# Relaxation loss of tunnelling systems: the one-splitting model

Tunnelling systems that share a single splitting $E$ already show both regimes of relaxation loss, and summing them over $E$ gives the laws for a glass. The numbers below belong to a model amorphous memory oxide, labelled Ta₂O₅, whose material parameters are all assumed.

## Model and conventions

Each system has two levels and couples to the strain $e$ of phonon branch $i$ (one longitudinal, two transverse):

$$H=\tfrac12(\Delta\,\sigma_z+\Delta_0\,\sigma_x)+\gamma_i e\,\sigma_z,\qquad E=\sqrt{\Delta^2+\Delta_0^2},\qquad u=\Delta_0/E .$$

We take $\Delta>0$ and the density $n\,du/(u\sqrt{1-u^2})$ at fixed $E$. Further premises are isotropic Debye phonons, weak waves, one-phonon relaxation and, for relaxation loss, $\hbar\omega\ll E, k_BT$. $Q^{-1}$ is the energy lost per radian divided by the stored energy.

**Rate.** The golden rule, with emission and absorption added, gives

$$\tau^{-1}=u^2\tau_{\min}^{-1},\qquad \tau_{\min}^{-1}=\frac{S E^3}{2\pi\rho\hbar^4}\coth\frac{E}{2k_BT},\qquad S=\sum_i\frac{\gamma_i^2}{v_i^5}.$$

**Response.** Strain shifts the splitting by $\delta E=2\gamma_i(\Delta/E)e$. The population difference follows its equilibrium value with the factor $1/(1+i\omega\tau)$ for a drive $e^{i\omega t}$. With $c_i=n\gamma_i^2/(\rho v_i^2)$ and $a=\omega\tau_{\min}$, the loss is

$$Q_{E,i}^{-1}=\frac{c_i}{k_BT}\,\mathrm{sech}^2\!\frac{E}{2k_BT}\;J(a),\qquad J(a)=\int_0^1\frac{a\,u\sqrt{1-u^2}}{u^4+a^2}\,du .$$

## Closed form

Put $s=\sqrt{1-u^2}$. The integrand becomes $a s^2/[(1-s^2)^2+a^2]$, and partial fractions give

$$J=\tfrac12\left[p\arctan\frac1q-q\,\mathrm{arsinh}\frac1q\right],\qquad p^2=\frac{\sqrt{1+a^2}+1}{2},\quad q=\frac{a}{2p}.$$

- **Fast relaxation**, $a\ll1$: $J\to\pi/4$, independent of frequency.
- **Slow relaxation**, $a\gg1$: $J\to1/(3a)$, proportional to the relaxation rate.

Both limits are upper bounds. Dropping $u^4$ from the denominator raises the integral to $1/(3a)$. With $w=u^2$, replacing $\sqrt{1-w}$ by 1 and extending $w$ to infinity raises it to $\pi/4$.

## From one splitting to the glass

The glass has the density $\bar P\,d\Delta\,d\Delta_0/\Delta_0=\bar P\,dE\,du/(u\sqrt{1-u^2})$. We therefore set $n=\bar P\,dE$, integrate over $E$, and define $C_i=\bar P\gamma_i^2/(\rho v_i^2)$.

For fast relaxation, $\int_0^\infty\mathrm{sech}^2(E/2k_BT)\,dE=2k_BT$ gives the plateau

$$Q_{0,i}^{-1}=\frac{\pi C_i}{2}.$$

For slow relaxation, $\int_0^\infty x^3/(\sinh x\cosh x)\,dx=\pi^4/64$ with $x=E/2k_BT$ gives

$$Q_i^{-1}=\frac{\pi^3C_i}{24}\,\frac{S\,(k_BT)^3}{\rho\hbar^4\omega}.$$

These limits require $\omega\tau_{\min}\ll1$ or $\omega\tau_{\min}\gg1$ for the splittings that dominate the respective integral.

## Link to conductivity

The same systems absorb resonantly at $\hbar\omega=E$. The golden rule, with $\int_0^1u\,du/\sqrt{1-u^2}=1$, gives

$$Q_{\mathrm{res},E,i}^{-1}=\pi c_i\tanh\frac{E}{2k_BT}\;\delta(\hbar\omega-E).$$

Let $A_i(E)$ be its area over $\hbar\omega$. At fixed $c_i$ and $T$, the fast-relaxation loss of the same set is $\tfrac12\,dA_i/dE$. This is the link for a single splitting.

Summed over $E$, the resonant loss is $\pi C_i\tanh(\hbar\omega/2k_BT)$. The energy mean free path $l_i$ follows from $1/l_i=\omega Q^{-1}/v_i$:

$$\frac{\lambda}{l_i}=2\pi^2C_i\tanh\frac{\hbar\omega}{2k_BT}\;\longrightarrow\;2\pi^2C_i\quad(\hbar\omega\gg2k_BT).$$

Let resonant absorption be the sole scattering, in a body larger than $l_i$ in every direction. Kinetic theory, $\kappa=\tfrac13\sum_i\int c_{\omega,i}v_il_i\,d\omega$ with $c_{\omega,i}$ the Debye heat capacity per volume and frequency, then gives

$$\kappa=\sum_i\frac{k_B^3T^2}{6\pi\hbar^2C_iv_i}=\sum_i\frac{k_B^3T^2}{12\hbar^2v_i\,Q_{0,i}^{-1}} .$$

Under these premises, the plateaus of all branches, together with their sound velocities, thus fix the conductivity at a given temperature.

## Numbers

Assumed parameters:

| Quantity | Value |
|---|---|
| $\rho$ | 7000 kg/m³ |
| $v_l$, $v_t$ | 4000 m/s, 2500 m/s |
| $\gamma_l$, $\gamma_t$ | 1.0 eV, 0.7 eV |
| $\bar P$ | 10⁴⁵ J⁻¹ m⁻³ |

At $T=$ 0.1 K we choose $E=2k_BT$ for the one-splitting model. The table divides each loss by its two limiting laws.

| Frequency | $\omega\tau_{\min}$ | One $E$: / fast | One $E$: / slow | Glass: / fast | Glass: / slow |
|---|---|---|---|---|---|
| 10 Hz | 4.37 × 10⁻⁵ | 1.00 | 1.03 × 10⁻⁴ | 0.984 | 8.74 × 10⁻⁵ |
| 300 kHz | 1.31 | 0.289 | 0.895 | 0.183 | 0.487 |
| 100 MHz | 437 | 9.70 × 10⁻⁴ | 1.00 | 0.00112 | 0.999 |

In the first row, model and glass both lie within 5 % of the fast law; in the last row, both lie within 5 % of the slow law. In the middle row both lie below either law, as the bounds require.

The step from one splitting to the glass broadens the crossover between fast and slow relaxation. This is shown by the loss against frequency at $T=$ 0.1 K, with $E=2k_BT$ for the one-splitting model and each loss divided by its own fast law; the lower of the two limiting laws is drawn for each case. The glass leaves the plateau at a lower frequency and bends more gradually towards the slow law, while the limiting laws themselves nearly coincide.

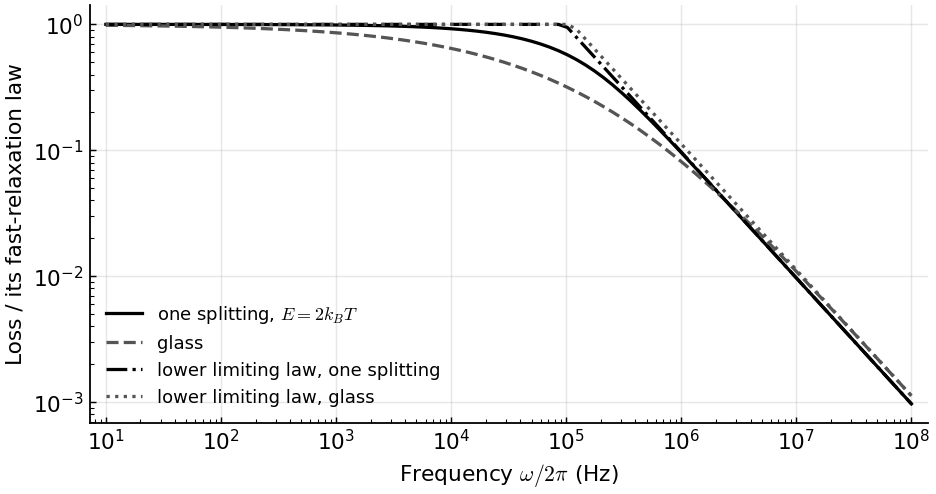

For the longitudinal branch:

- $C_l=$ 2.29 × 10⁻⁴
- $Q_{0,l}^{-1}=$ 3.60 × 10⁻⁴
- $2\pi^2C_l=$ 0.00452
- $l_l=$ 110 µm at $\hbar\omega=4k_BT$

The three branches together give $\kappa=$ 4.86 × 10⁻⁴ W/(m K). A film thinner than $l_l$ lies outside the premises of this conductivity.